\section*{Transmitted dose and contrast gain of a bleaching contrast-enhancement layer}

\subsection*{Conventions and premises}

A bleachable layer fills $0\le z\le d$ and lies on a photoresist. Light of a single wavelength enters at $z=0$ and travels towards larger $z$. Its irradiance is $I(z,t)$, and $M(z,t)$ is the fraction of the absorber that is still unbleached, with $M(z,0)=1$. In Dill's notation, $A$ is the bleachable absorption coefficient, $B$ the non-bleachable one and $C$ the bleaching rate constant. Here $A>0$, $C>0$ and $B=0$.

The refractive index of the resist matches that of the layer, and no light returns from below, so there is no backward wave. The absorber does not diffuse and does not react in the dark. Each lateral position is treated as an independent column. Under these premises
\begin{equation}
\frac{\partial I}{\partial z}=-AMI,\qquad
\frac{\partial M}{\partial t}=-CIM .
\label{eq:dill}
\end{equation}

The dose at depth $z$ and its values at the two faces after the exposure time $t_{\mathrm e}$ are
\begin{equation}
D(z,t)=\int_0^t I(z,t')\,dt',\qquad E=D(0,t_{\mathrm e}),\qquad E_t=D(d,t_{\mathrm e}).
\label{eq:doses}
\end{equation}
Thus $E$ is the dose that enters the layer, counted after any reflection at its top face, and $E_t$ is the dose that enters the resist. Logarithms are natural. Three dimensionless quantities shorten the algebra:
\begin{equation}
a=Ad,\qquad x=CE,\qquad u=CE_t .
\label{eq:scaled}
\end{equation}

\subsection*{Problem 1: from irradiance to dose}

Show that the dose obeys a differential equation in depth alone. Deduce that $E_t$ depends on the incident irradiance through $E$ alone, and find an upper bound on the dose that the layer can remove.

\subsubsection*{Solution}

At fixed depth, the second equation in (\ref{eq:dill}) reads $\partial\ln M/\partial t=-CI$. With $M(z,0)=1$ it integrates to
\begin{equation}
M(z,t)=e^{-CD(z,t)} .
\label{eq:M}
\end{equation}
The same equation gives $MI=-(1/C)\,\partial M/\partial t$. Insertion into the first equation in (\ref{eq:dill}) turns the absorption term into a time derivative:
\begin{equation}
\frac{\partial I}{\partial z}=\frac{A}{C}\,\frac{\partial M}{\partial t}.
\end{equation}
Integration over time from $0$ to $t$ turns the left side into $\partial D/\partial z$ and the right side into $(A/C)(M-1)$. With (\ref{eq:M}),
\begin{equation}
\frac{\partial D}{\partial z}=-\frac{A}{C}\left(1-e^{-CD}\right).
\label{eq:dose}
\end{equation}

Time does not appear explicitly in (\ref{eq:dose}). For $D\ge0$ the right side has a bounded derivative with respect to $D$, so the starting value $D=E$ at $z=0$ fixes the whole profile. Two exposures with equal $E$ therefore give equal $E_t$, whatever the course of the irradiance in time.

Integration of (\ref{eq:dose}) over the thickness gives the dose removed by the layer:
\begin{equation}
E-E_t=\frac{A}{C}\int_0^d(1-M)\,dz<\frac{Ad}{C}.
\label{eq:bound}
\end{equation}
The inequality holds because $M>0$ at every finite dose. The integral is the bleached fraction summed over depth, so the removed dose is proportional to the amount of absorber that has been bleached.

\subsection*{Problem 2: the transmitted dose}

Integrate (\ref{eq:dose}) to obtain $E_t$ as a function of $E$. Find the limits of small and large dose, and invert the relation.

\subsubsection*{Solution}

Let $w=CD$. For $w>0$, separation of variables gives
\begin{equation}
\frac{dw}{1-e^{-w}}=-A\,dz .
\end{equation}
The left side is a total differential, since
\begin{equation}
\frac{1}{1-e^{-w}}=\frac{e^{w}}{e^{w}-1}=\frac{d}{dw}\ln\left(e^{w}-1\right).
\end{equation}
At $z=0$ the variable is $w=x$, and at $z=d$ it is $w=u$. Integration between these faces yields
\begin{equation}
\ln\frac{e^{u}-1}{e^{x}-1}=-a .
\end{equation}
Solving for $u$ and restoring the original symbols gives the transmitted dose:
\begin{equation}
CE_t=\ln\left[1+e^{-Ad}\left(e^{CE}-1\right)\right].
\label{eq:Et}
\end{equation}

For small dose, $e^x-1=x+O(x^2)$ and hence $u=e^{-a}x+O(x^2)$. This is the Beer--Lambert attenuation of the unbleached layer.

For large dose, factor $e^x$ out of the logarithm:
\begin{equation}
x-u=-\ln\left[e^{-a}+\left(1-e^{-a}\right)e^{-x}\right]\longrightarrow a
\qquad(x\to\infty).
\label{eq:large}
\end{equation}
The removed dose $E-E_t$ thus tends to $Ad/C$, the bound in (\ref{eq:bound}). In this limit all the absorber is bleached.

The incident dose needed for a prescribed transmitted dose follows from the same relation:
\begin{equation}
CE=\ln\left[1+e^{Ad}\left(e^{CE_t}-1\right)\right].
\label{eq:inverse}
\end{equation}

\subsection*{Problem 3: the transmittance during exposure}

Find the instantaneous transmittance $T=I(d,t)/I(0,t)$ as a function of the dose received so far. Show that it rises with dose, and evaluate it at $CE=Ad$.

\subsubsection*{Solution}

Let the exposure end at time $t$. The two doses then grow at the rates $dE/dt=I(0,t)$ and $dE_t/dt=I(d,t)$. While $I(0,t)>0$, their ratio is
\begin{equation}
T=\frac{dE_t}{dE}=\frac{du}{dx}.
\end{equation}
Differentiation of (\ref{eq:Et}) gives
\begin{equation}
T=\frac{e^{-a}e^{x}}{1+e^{-a}(e^{x}-1)}
=\frac{1}{1+(e^{a}-1)e^{-x}} .
\label{eq:T}
\end{equation}
This is a logistic function of $x$, with the derivative
\begin{equation}
\frac{dT}{dx}=T(1-T).
\label{eq:dT}
\end{equation}
Since $a>0$, the transmittance lies between 0 and 1, so the derivative is positive. $T$ rises strictly from $e^{-a}$ at $x=0$ towards 1 at large $x$. At $x=a$ the product in the denominator is $(e^a-1)e^{-a}=1-e^{-a}$, so
\begin{equation}
T\big|_{CE=Ad}=\frac{1}{2-e^{-Ad}} .
\label{eq:Ta}
\end{equation}

\subsection*{Problem 4: the local log-contrast gain}

The local log-contrast gain is defined as
\begin{equation}
g=\frac{d\ln E_t}{d\ln E}.
\label{eq:gdef}
\end{equation}
Express it through $x$, $T$ and $u$. Prove that $g>1$ at every finite positive dose, and find its limits at small and large dose.

\subsubsection*{Solution}

The factor $C$ cancels in the logarithmic derivative, so
\begin{equation}
g=\frac{x}{u}\frac{du}{dx}=\frac{xT}{u}
=\frac{x\,e^{x-a}}{\left[1+e^{-a}(e^{x}-1)\right]\ln\left[1+e^{-a}(e^{x}-1)\right]} .
\label{eq:g}
\end{equation}

Because $u=0$ at $x=0$, the transmitted dose is the integral of the transmittance. $T$ increases strictly, so its value at the upper end exceeds all earlier ones:
\begin{equation}
u(x)=\int_0^x T(x')\,dx'<x\,T(x).
\end{equation}
Division by $u>0$ gives $g>1$. A layer with a constant transmittance would have $E_t$ proportional to $E$ and thus $g=1$. The gain above 1 comes from the rise of transmittance with dose.

For $x\to0$, both $T$ and $u/x$ tend to $e^{-a}$, so $g\to1$. For $x\to\infty$, $T\to1$, and (\ref{eq:large}) gives $u/x\to1$, so again $g\to1$. The layer therefore enhances contrast at intermediate doses.

\subsection*{Problem 5: the gain at $CE=Ad$}

Evaluate the gain at $CE=Ad$ and find its form for large $Ad$. Decide whether this dose gives the greatest gain when $Ad$ is large.

\subsubsection*{Solution}

At $x=a$, equation (\ref{eq:Et}) gives $u=\ln(2-e^{-a})$. Together with (\ref{eq:Ta}) and (\ref{eq:g}),
\begin{equation}
g\big|_{CE=Ad}=\frac{Ad}{\left(2-e^{-Ad}\right)\ln\left(2-e^{-Ad}\right)} .
\label{eq:ga}
\end{equation}
For large $Ad$ the denominator differs from $2\ln2$ by a term of order $e^{-Ad}$. The resulting change in the gain is of order $Ad\,e^{-Ad}$, which tends to zero. Hence
\begin{equation}
g\big|_{CE=Ad}\simeq\frac{Ad}{2\ln 2}\qquad(Ad\to\infty),
\label{eq:asym}
\end{equation}
where both the relative and the absolute difference vanish in the limit. The function $v\ln v$ increases for $v>1$, and $1<2-e^{-Ad}<2$. The denominator in (\ref{eq:ga}) is therefore smaller than $2\ln2$, and the gain at finite $Ad$ lies above the asymptote.

To test for a maximum, take the logarithm of $g=xT/u$ and differentiate with the help of (\ref{eq:dT}):
\begin{equation}
\frac{d\ln g}{dx}=\frac1x+1-T-\frac{T}{u}.
\label{eq:slope}
\end{equation}
At $x=a$ and for $a\to\infty$, $T\to1/2$ and $u\to\ln2$. The slope tends to
\begin{equation}
\frac12-\frac{1}{2\ln2},
\end{equation}
which equals −0.221. It is negative, so for sufficiently large $Ad$ the gain is already falling at $CE=Ad$, and a slightly lower dose gives a greater gain. Equation (\ref{eq:asym}) thus describes a definite operating point and not the maximum over dose.

The peak gain rises with $Ad$ in the curves of $g$ against $CE$, drawn from (\ref{eq:g}) for $Ad=$ 5, 10 and 15. The points mark $CE=Ad$: at the smallest $Ad$ the point lies close to the maximum, and at the two larger values it lies visibly on the falling side.

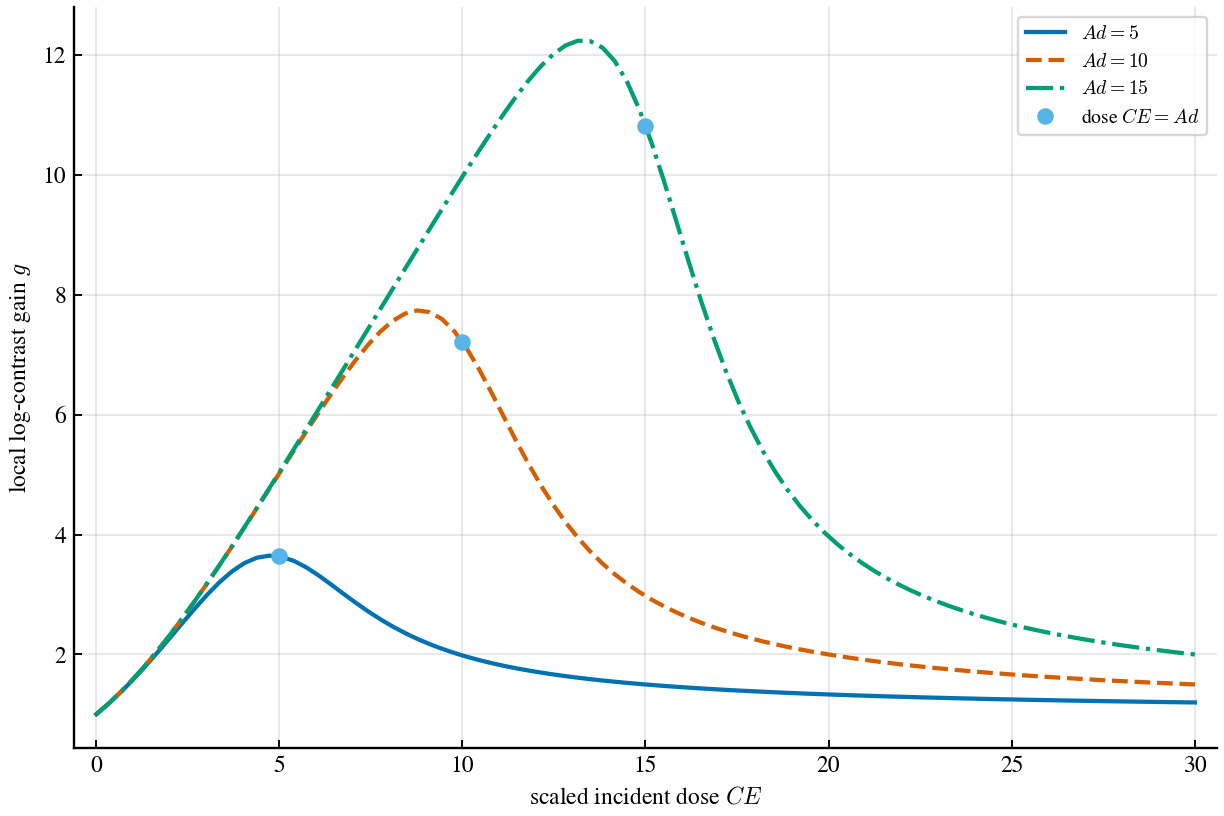

\subsection*{Problem 6: what the gain does to a printed edge}

Let $s$ be a lateral coordinate across an edge in the image, along which the incident dose rises with logarithmic slope $L=d\ln E/ds>0$. The resist edge lies where $E_t$ equals a threshold dose $E_{\mathrm r}$. Find to first order how far the edge moves (i) when the threshold changes by a small fraction $\delta$, and (ii) when the whole incident image is scaled by $1+\varepsilon$ with small $\varepsilon$.

\subsubsection*{Solution}

By the chain rule, the logarithmic slope that enters the resist is
\begin{equation}
\frac{d\ln E_t}{ds}=gL .
\label{eq:imageslope}
\end{equation}

(i) The logarithm of the threshold changes by $\delta$ to first order. The edge moves until $\ln E_t$ has changed by the same amount, $gL\,\Delta s=\delta$, so
\begin{equation}
\Delta s=\frac{\delta}{gL}.
\label{eq:shift1}
\end{equation}

(ii) Scaling adds $\varepsilon$ to $\ln E$ and therefore $g\varepsilon$ to $\ln E_t$ at a fixed position. The threshold is met again where $gL\,\Delta s+g\varepsilon=0$, so
\begin{equation}
\Delta s=-\frac{\varepsilon}{L}.
\label{eq:shift2}
\end{equation}

The layer divides the effect of a threshold variation by $g$. It leaves the effect of an incident-dose error unchanged, because the gain acts equally on the error and on the slope.

\subsection*{Problem 7: a diazonium layer over a g-line resist}

A model diazonium layer, in which the diazonium salt is the bleachable absorber, covers a g-line resist. At the exposure wavelength the assumed parameters are $A=$ 0.01 $\mathrm{nm^{-1}}$, $C=$ 0.005 $\mathrm{m^2\,J^{-1}}$ and $d=$ 500 nm. All premises stated at the outset apply.

(a) Find the incident dose at $CE=Ad$, the transmitted dose and the gain, and compare the gain with its asymptote.

(b) Two points of the image receive assumed doses of 1.2 and 0.8 times the dose in (a). Find the dose ratio before and after the layer.

(c) The resist has an assumed threshold dose of 200 $\mathrm{J\,m^{-2}}$. Find the incident dose that reaches it, the dose removed by the layer and the gain at that point.

(d) At the edge, the image has an assumed logarithmic slope of 0.004 $\mathrm{nm^{-1}}$. The threshold varies by an assumed fraction of 0.05. Find the edge shift with the layer. Compare it with the shift without the layer, where the image is rescaled to put the edge at the same position.

\subsubsection*{Solution}

(a) The optical parameter is $Ad=$ 5. The condition $CE=Ad$ gives $E=Ad/C=$ 1000 $\mathrm{J\,m^{-2}}$. Equation (\ref{eq:Et}) gives $E_t=$ 138 $\mathrm{J\,m^{-2}}$. The transmittance has risen from 0.00674 before exposure to 0.502 at this dose. From (\ref{eq:ga}) the gain is $g=$ 3.637, while the asymptote $Ad/(2\ln2)$ gives 3.607. The gain lies above the asymptote, as Problem 5 requires.

(b) The incident doses have the ratio 1.50. Equation (\ref{eq:Et}), applied to each point, gives transmitted doses of 262 and 61.7 $\mathrm{J\,m^{-2}}$, with the ratio 4.25. The layer has increased the dose ratio. By (\ref{eq:gdef}), the logarithm of the transmitted ratio is the integral of $g$ over $\ln E$ between the two points. The mean gain over this interval is the quotient of the two logarithmic ratios,
\begin{equation}
\bar g=\frac{\ln(E_{t,1}/E_{t,2})}{\ln(E_1/E_2)},
\end{equation}
where 1 marks the brighter point and 2 the darker one. Its value is 3.57.

(c) With $E_t=E_{\mathrm r}$, equation (\ref{eq:inverse}) gives an incident dose of 1110 $\mathrm{J\,m^{-2}}$. The layer removes 909 $\mathrm{J\,m^{-2}}$ of it, which is below the bound $Ad/C$ found in (\ref{eq:bound}). The transmittance at the end of the exposure is 0.635, and (\ref{eq:g}) gives the gain $g=$ 3.52.

(d) With the gain from (c), equation (\ref{eq:shift1}) gives an edge shift of 3.55 nm. Without the layer $g=1$. Rescaling the image leaves its logarithmic slope at a fixed position unchanged, so the shift is 12.5 nm. In this model the layer reduces the edge shift caused by threshold variation by the factor 3.52, at the cost of the additional incident dose found in (c).